# Appendix A. The induction just above the lower critical field

## A.1 Premises and conventions

The equilibrium induction of a type-II superconductor near the lower critical field $H_{c1}$ follows from a balance between the work done by the applied field on entering vortices and the energy of those vortices, including their mutual repulsion. SI units are used. The flux quantum is $\Phi_0=\pi\hbar/e$, with $e>0$ the elementary charge. The local induction is $b$, and its spatial average is $B$. The premises are the following.

1. The superconductor is isotropic and at fixed temperature. Outside vortex cores of radius $\xi$ the order parameter has constant magnitude, and the current obeys local London electrodynamics with penetration depth $\lambda$. The ratio $\kappa=\lambda/\xi$ is large, and terms that vanish as $\xi/\lambda\to0$ are dropped.
2. The sample is a needle, idealised as an infinitely long cylinder parallel to the applied field $H\hat{\mathbf z}$. Its demagnetising factor is zero, so the thermodynamic field inside equals $H$. Its radius is taken to infinity before the vortex density is taken to zero, so surface terms drop out of energies per unit volume.
3. The vortices are straight and parallel to $z$. Each carries one flux quantum along the field. They form a Bravais lattice with one vortex per cell and a spacing much larger than $\xi$.
4. Each core has an energy $\varepsilon_{\rm core}$ per unit length that is independent of the spacing. There is no pinning and no thermal displacement of the vortices. The equilibrium state minimises the Gibbs energy at given $H$.

The units of induction and of energy per unit length are

$$
B_0=\frac{\Phi_0}{4\pi\lambda^2},\qquad \varepsilon_0=\frac{\Phi_0B_0}{\mu_0}=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}. \tag{A1}
$$

We use the modified Bessel functions $K_\nu(s)$ for $s>0$, with the standard properties

$$
K_\nu(s)=\int_0^\infty e^{-s\cosh t}\cosh\nu t\,dt,\qquad K_0'=-K_1,\qquad (sK_1)'=-sK_0 . \tag{A2}
$$

The integral shows that $K_\nu$ is positive, that it increases with $\nu\ge0$, and that $e^sK_\nu(s)$ decreases with $s$. As $s\to0$, $sK_1\to1$ and $K_0\simeq\ln(2/s)-\gamma$, where $\gamma$ is Euler's constant. For large $s$,

$$
K_\nu(s)=\sqrt{\frac{\pi}{2s}}\,e^{-s}\left[1+\frac{4\nu^2-1}{8s}+O(s^{-2})\right], \tag{A3}
$$

and for $\nu=1/2$ the square bracket equals one.

## A.2 The field of a vortex

By premise 1 the supercurrent density outside the cores is given by

$$
\mu_0\lambda^2\,\mathbf j=\frac{\Phi_0}{2\pi}\nabla\theta-\mathbf A .
$$

Here $\mathbf A$ is the vector potential and $\theta$ is the phase of the order parameter, its sign chosen so that it increases by $2\pi$ on an anticlockwise circuit of a vortex. For vortices at positions $\mathbf r_i$ in the plane, this winding means that $\nabla\times\nabla\theta=2\pi\hat{\mathbf z}\sum_i\delta(\mathbf r-\mathbf r_i)$. We take the curl of the current and use $\nabla\times\mathbf A=b\hat{\mathbf z}$ together with Ampère's law, $\mu_0\mathbf j=\nabla\times(b\hat{\mathbf z})$. Since $b$ is independent of $z$, the result is

$$
b-\lambda^2\nabla^2b=\Phi_0\sum_i\delta(\mathbf r-\mathbf r_i). \tag{A4}
$$

For a single vortex at the origin, (A4) is the modified Bessel equation of order zero at every $r>0$. Its axially symmetric solution that decays at infinity is proportional to $K_0(r/\lambda)$. Integration of (A4) over a small disc requires $-2\pi r\lambda^2\,db/dr\to\Phi_0$ as $r\to0$. With $K_0'=-K_1$ and $sK_1\to1$, this fixes the amplitude:

$$
b_v(r)=\frac{\Phi_0}{2\pi\lambda^2}K_0(r/\lambda)=2B_0K_0(r/\lambda). \tag{A5}
$$

By (A2), $\int_0^\infty sK_0\,ds=1$, so the total flux of this field is $\Phi_0$. Equation (A4) is linear, and the field of an array is therefore $b(\mathbf r)=\sum_ib_v(|\mathbf r-\mathbf r_i|)$. With $n$ vortices per unit area, its average is

$$
B=n\Phi_0 . \tag{A6}
$$

## A.3 The energy of an array

Energies are measured from the Meissner state, in which $b=0$ in the bulk. Outside the cores the free-energy density is the sum of the magnetic part $b^2/2\mu_0$ and the kinetic part $\mu_0\lambda^2j^2/2=\lambda^2|\nabla b|^2/2\mu_0$. For $N$ vortices the free energy per unit length is

$$
F=N\varepsilon_{\rm core}+\frac{1}{2\mu_0}\int\left(b^2+\lambda^2|\nabla b|^2\right)d^2r ,
$$

where the integral runs over the plane with a disc of radius $\xi$ removed around each $\mathbf r_i$. Green's first identity turns the integral into

$$
\int b\left(b-\lambda^2\nabla^2b\right)d^2r+\lambda^2\sum_i\oint_i b\,\partial_nb\,dl ,
$$

with the normal on each circle pointing into the core. The area term vanishes by (A4), because the sources lie inside the removed discs.

On circle $i$ the field consists of the vortex's own part $b_v(\xi)$ and the smooth field of all the others. As $\xi/\lambda\to0$, the smooth field may be replaced by its value at $\mathbf r_i$, and the normal derivative by its singular part $\Phi_0/(2\pi\lambda^2\xi)$. Multiplication by $\lambda^2$ and by the circumference $2\pi\xi$ shows that each circle contributes $\Phi_0$ times the field on it:

$$
F=N\varepsilon_{\rm core}+\frac{\Phi_0}{2\mu_0}\sum_i\Big[b_v(\xi)+\sum_{j\ne i}b_v(r_{ij})\Big],
$$

where $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Each pair occurs twice in the double sum. Inserting (A5) gives

$$
F=N\varepsilon_1+\sum_{i<j}U(r_{ij}),\qquad U(r)=2\varepsilon_0K_0(r/\lambda). \tag{A7}
$$

The energy per unit length of an isolated vortex follows from the small-argument form of $K_0$:

$$
\varepsilon_1=\varepsilon_0(\ln\kappa+c_0),\qquad c_0=\ln2-\gamma+\frac{\varepsilon_{\rm core}}{\varepsilon_0}. \tag{A8}
$$

The constant $c_0$ contains the core energy and is a parameter of the model. The pair energy $U$ is positive and decreases with distance, so the vortices repel one another at every separation covered by the premises.

## A.4 The Gibbs energy and the lower critical field

All sites of a Bravais lattice are equivalent. The interaction energy per vortex is therefore half the sum of $U$ over the nonzero lattice vectors $\mathbf R$, and the free energy per unit volume is

$$
f=n(\varepsilon_1+\varepsilon_0S),\qquad S={\sum_{\mathbf R}}'K_0(R/\lambda). \tag{A9}
$$

A prime on a sum excludes the origin. At fixed $H$ the potential to be minimised is $g=f-BH$. Using (A6) and (A1), we write it as

$$
g=\frac{B_0B}{\mu_0}\,(S-\eta),\qquad \eta=\frac{\mu_0(H-H_{c1})}{B_0}, \tag{A10}
$$

where

$$
\mu_0H_{c1}=\frac{\mu_0\varepsilon_1}{\Phi_0}=B_0(\ln\kappa+c_0). \tag{A11}
$$

The sum $S$ is positive. For $\eta\le0$, every state with $B>0$ thus has $g>0$, and the Meissner state, with $g=0$, is the equilibrium state. When a lattice is dilated at fixed shape, every term of $S$ decreases at least exponentially and $S\to0$. For any $\eta>0$, a sufficiently dilute lattice therefore has $g<0$. This identifies (A11) as the lower critical field. The core energy has been absorbed into $H_{c1}$, so the dependence of $B$ on the difference $H-H_{c1}$ contains neither $c_0$ nor $\xi$.

## A.5 The choice of lattice

At given $B$ the cell area $\Phi_0/B$ is fixed, and the shape of the cell enters (A10) through $S$ alone. The representation

$$
K_0(s)=\frac12\int_0^\infty\exp\left(-t-\frac{s^2}{4t}\right)\frac{dt}{t}
$$

expresses each term of $S$ as a superposition of Gaussians. All terms are positive, so the sum and the integral may be interchanged:

$$
S=\frac12\int_0^\infty\frac{dt}{t}\,e^{-t}\,{\sum_{\mathbf R}}'\exp\left(-\frac{R^2}{4\lambda^2t}\right). \tag{A12}
$$

Montgomery's theorem on theta functions states that, among planar Bravais lattices of given cell area, the sum $\sum_{\mathbf R}e^{-\alpha R^2}$ is smallest for the triangular lattice, for every $\alpha>0$. The weight in (A12) is positive, so the triangular lattice minimises $S$ at every $B$.

The same ordering holds at fixed $H$. Suppose that another lattice reaches its lowest Gibbs energy at an induction $B^*>0$. The triangular lattice at the same $B^*$ has a smaller $S$ and hence a smaller $g$, and adjusting its density cannot raise its $g$. The triangular lattice is therefore the equilibrium structure among those admitted by premise 3.

Let $a$ be its nearest-neighbour distance and let $x=a/\lambda$. The cell area is $\sqrt3\,a^2/2$, so that

$$
B=\frac{2\Phi_0}{\sqrt3\,a^2}=\frac{8\pi}{\sqrt3}\,\frac{B_0}{x^2}. \tag{A13}
$$

The lattice vectors have lengths $\rho a$, with $\rho^2=k^2+kl+l^2$ for integers $k$ and $l$. The first three shells have $\rho=1$, $\sqrt3$ and $2$, and each contains six sites.

## A.6 The equation of state

By (A13), $B\,d/dB=-(x/2)\,d/dx$. Differentiation of (A10) at fixed $H$ then gives

$$
\frac{\partial g}{\partial B}=\frac{B_0}{\mu_0}\,[W(x)-\eta],\qquad W=S-\frac x2\frac{dS}{dx}.
$$

The sums converge exponentially and may be differentiated term by term. With $K_0'=-K_1$, the condition $\partial g/\partial B=0$ becomes

$$
\eta=W(x)={\sum}'w(\rho x),\qquad w(s)=K_0(s)+\frac s2K_1(s). \tag{A14}
$$

The first term of $w$ comes from the interaction energy of an added vortex at the existing spacing. The second comes from the compression of the lattice needed to make room for it. Equations (A13) and (A14) give $B(H)$ in parametric form, with $x$ as the parameter.

To show that the solution is unique and stable, we use (A2) to obtain $w'=-K_1-sK_0/2$. It follows that

$$
D(x)\equiv-x\frac{dW}{dx}={\sum}'\left[sK_1(s)+\frac{s^2}{2}K_0(s)\right]_{s=\rho x}>0 . \tag{A15}
$$

The function $W$ thus decreases strictly, from infinity as $x\to0$ to zero as $x\to\infty$, and (A14) has one root for each $\eta>0$. Since $W$ increases with $B$, the Gibbs energy is convex in $B$, and this root is its absolute minimum. Dividing $dB/dx=-2B/x$ by $d(\mu_0H)/dx=-B_0D/x$ gives the slope of the equilibrium curve:

$$
\frac{dB}{d(\mu_0H)}=\frac{2B}{B_0D(x)} . \tag{A16}
$$

## A.7 Reduction to six neighbours

As $H$ falls to $H_{c1}$, $\eta\to0$ and the root of (A14) moves to $x\to\infty$. In this limit the outer shells can be bounded. Because $e^sK_\nu(s)$ decreases with $s$,

$$
w(\rho x)\le\rho\,e^{-(\rho-1)x}\,w(x)\qquad(\rho\ge1).
$$

Every site beyond the first shell has $\rho\ge\sqrt3$. For $x\ge1$, summation over these sites gives

$$
0<\frac{W(x)}{6w(x)}-1\le C\,e^{-(\sqrt3-1)(x-1)},\qquad C=\frac16\sum_{\rho>1}\rho\,e^{-(\rho-1)} . \tag{A17}
$$

The constant $C$ is finite, since the number of sites within a radius $\rho$ grows as $\rho^2$. The relative contribution of the outer shells therefore vanishes exponentially with $x$. The same argument applies to $S$ and to $D$, with the factor $\rho$ replaced by $1$ and by $\rho^2$, respectively.

Keeping the six nearest neighbours, we have

$$
\eta=6K_0(x)+3xK_1(x). \tag{A18}
$$

By (A3), the two terms have the large-$x$ forms

$$
3xK_1=3\sqrt{\frac{\pi x}{2}}\,e^{-x}\left[1+\frac{3}{8x}+O(x^{-2})\right],\qquad 6K_0=3\sqrt{\frac{\pi x}{2}}\,e^{-x}\left[\frac2x+O(x^{-2})\right].
$$

The compression term is the larger one, by a factor that approaches $x/2$. Their sum is

$$
\eta=3\sqrt{\frac{\pi x}{2}}\,e^{-x}\left[1+\frac{19}{8x}+O(x^{-2})\right]. \tag{A19}
$$

Restoring the units, we obtain to leading order in $\lambda/a$

$$
\boxed{\;\mu_0(H-H_{c1})\simeq\frac{3\Phi_0}{4\pi\lambda^2}\sqrt{\frac{\pi a}{2\lambda}}\;e^{-a/\lambda}\;} \tag{A20}
$$

The nearest-neighbour limit also gives the margin by which the triangular lattice is favoured. A square lattice with the same $B$ has four nearest neighbours at the distance $qa$, where $q=(\sqrt3/2)^{1/2}<1$. Its outer shells are bounded as in (A17), with $\sqrt2$ in place of $\sqrt3$ and $qx$ in place of $x$. For large $x$, therefore,

$$
\frac{S_{\rm sq}}{S_{\rm tri}}\simeq\frac{4K_0(qx)}{6K_0(x)}\simeq\frac{2}{3\sqrt q}\,e^{(1-q)x}. \tag{A21}
$$

This ratio grows without bound. The larger spacing of the triangular lattice enters through an exponential and outweighs its larger number of neighbours.

## A.8 Inversion for the induction

Define the large parameter

$$
L=\ln\frac3\eta=\ln\frac{3\Phi_0}{4\pi\lambda^2\mu_0(H-H_{c1})}. \tag{A22}
$$

The logarithm of (A19) reads

$$
x=L+\frac12\ln\frac{\pi x}{2}+\frac{19}{8x}+O(x^{-2}).
$$

Division by $x$ shows that $L/x\to1$ as $x\to\infty$, and the equation then gives $x=L+O(\ln L)$. Hence $\ln x=\ln L+O(\ln L/L)$, and substitution on the right yields

$$
x=L+\frac12\ln\frac{\pi L}{2}+O\!\left(\frac{\ln L}{L}\right). \tag{A23}
$$

Inserting this in (A13) and expanding the inverse square, we find

$$
B=\frac{2\Phi_0}{\sqrt3\,\lambda^2L^2}\left[1-\frac{\ln(\pi L/2)}{L}+O\!\left(\frac{\ln^2L}{L^2}\right)\right]. \tag{A24}
$$

The bracket tends to one as $H\to H_{c1}$ from above. The leading form of the induction is thus

$$
\boxed{\;B\simeq\frac{2\Phi_0}{\sqrt3\,\lambda^2}\left[\ln\frac{3\Phi_0}{4\pi\lambda^2\mu_0(H-H_{c1})}\right]^{-2}\;} \tag{A25}
$$

It holds under premises 1–4, for $\xi\ll\lambda\ll a$ and $L\gg1$.

The sign of its error follows from $K_1>K_{1/2}$. For $x>2/\pi$,

$$
\eta=W(x)>3xK_1(x)>3\sqrt{\frac{\pi x}{2}}\,e^{-x}>3e^{-x},
$$

so that $x>L$. Wherever $x>2/\pi$ and $L>0$, equation (A25) is therefore an upper bound on the induction given by (A13) and (A14).

The three approximations made in turn give relative errors of different orders in $B$ at given $H$. Dropping the outer shells costs a term exponentially small in $x$, by (A17). Passing from (A18) to (A20) removes the term $19/(8x)$ from the logarithm of (A19). This shifts $x$ by an amount of order $1/x$ and, since $B\propto x^{-2}$, costs a term of order $1/x^2$. Replacing $x$ by $L$ costs a term of order $\ln L/L$, by (A24).

## A.9 The character of the onset

Since $L\to\infty$ as $H\to H_{c1}$ from above, (A25) gives $B\to0$. The induction joins the Meissner value without a jump. Substitution of (A14) in (A10) gives the equilibrium Gibbs energy,

$$
g_{\rm eq}=-\frac{B_0B}{2\mu_0}{\sum}'\rho x\,K_1(\rho x),
$$

which is negative and also tends to zero. Because $\partial g/\partial B=0$ at equilibrium, $dg_{\rm eq}/dH=-B$. Both $g_{\rm eq}$ and its first derivative are thus continuous at $H_{c1}$, and the transition is continuous.

For the slope, (A15) and (A3) give $D\simeq3x^2K_0(x)\simeq x\eta$ at large $x$. Using this in (A16), together with $x\simeq L$ and $\eta=3e^{-L}$, we obtain

$$
\frac{dB}{d(\mu_0H)}\simeq\frac{2B}{x\,\mu_0(H-H_{c1})}\simeq\frac{16\pi}{3\sqrt3}\,\frac{e^{L}}{L^3}\longrightarrow\infty . \tag{A26}
$$

The induction therefore sets in with infinite slope. It also rises more steeply than any power law: for every $p>0$, the ratio $B/\eta^{\,p}$ is asymptotically proportional to $e^{pL}/L^2$ and diverges. The cause is the exponential decay of $U$, by which a change of $H-H_{c1}$ by a fixed factor changes the spacing by a length of order $\lambda$, however large the spacing already is.

The magnetisation $M=B/\mu_0-H$ is continuous and has a cusp at $H_{c1}$. Its derivative $dM/dH$ equals $-1$ below the transition and tends to $+\infty$ as the transition is approached from above.

## A.10 Numerical illustration

A model needle obeying premises 1–4 stands in for clean V$_3$Si. Its parameters are assumed round values: a penetration depth $\lambda$ = 100 nm, a core radius $\xi$ = 4 nm and a core constant $c_0$ = 0.5. The numbers below belong to this model and are not measured properties of the compound.

The assumed values give $\kappa$ = 25 and $B_0$ = 16.5 mT. By (A11), $\mu_0H_{c1}$ = 61.2 mT. The prefactor in (A25) is $2\Phi_0/(\sqrt3\lambda^2)$ = 239 mT.

The table lists the equilibrium state at four fields. The spacing, the first value of $B$ and the slope come from (A13)–(A16), with the sums carried over all shells with $\rho\le4$. The other values of $B$ come from the six-neighbour equation (A18), from the two explicit terms of (A23) inserted in (A13), and from the leading form (A25).

| $(H-H_{c1})/H_{c1}$ | $a$ (nm) | $B$, lattice sum (mT) | $B$ from (A18) (mT) | $B$ from (A23) (mT) | $B$ from (A25) (mT) | $dB/d(\mu_0H)$ |
|---|---|---|---|---|---|---|
| 10⁻² | 585 | 6.97 | 7.02 | 8.32 | 12.4 | 3.98 |
| 10⁻⁴ | 1060 | 2.12 | 2.12 | 2.24 | 2.95 | 67.5 |
| 10⁻⁶ | 1530 | 1.02 | 1.02 | 1.04 | 1.29 | 2220 |
| 10⁻⁸ | 2000 | 0.594 | 0.594 | 0.604 | 0.720 | 9.89 × 10⁴ |

The six-neighbour equation reproduces the lattice sum for $B$ to 0.70 % in the first row and more closely in the others. The leading form (A25) lies above the lattice sum, as the bound of Section A.8 requires. Its excess falls from 78 % at $L$ = 4.39 to 21 % at $L$ = 18.2, the slow convergence expressed by (A24).

A gap remains between the leading form (A25) and the lattice sum even at the smallest excess field, whereas the curve from the two explicit terms of (A23) nearly closes it. The figure shows both approximations to $B$ against $(H-H_{c1})/H_{c1}$ on logarithmic axes, with the four tabulated lattice sums as points, for $\lambda$ = 100 nm, $\xi$ = 4 nm and $c_0$ = 0.5. The excess of the two-term result falls from 19 % at the highest of these four fields to 1.6 % at the lowest.

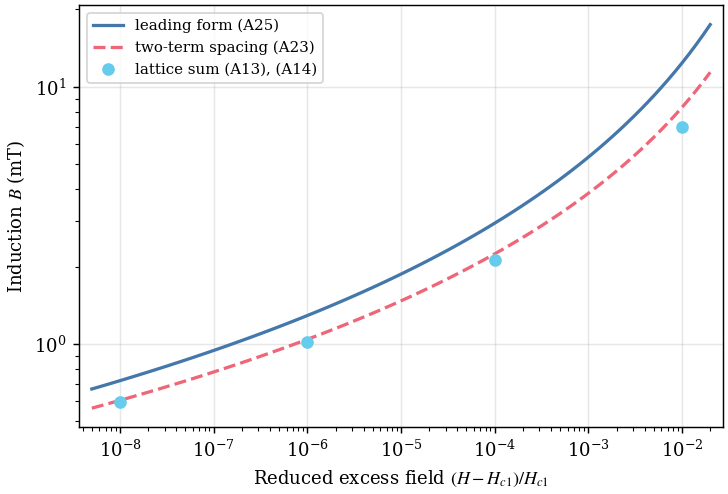

In the first row the applied field exceeds the threshold by $\mu_0(H-H_{c1})$ = 0.612 mT. The vortices are then 5.85 penetration depths apart, and a square lattice of the same density would have an interaction energy larger by 12 %. The induction has already reached 11 % of $\mu_0H_{c1}$. Between the first row and the last, the excess field is reduced by six orders of magnitude, while the induction falls by a factor of 11.7 and the slope grows by a factor of 2.5 × 10⁴.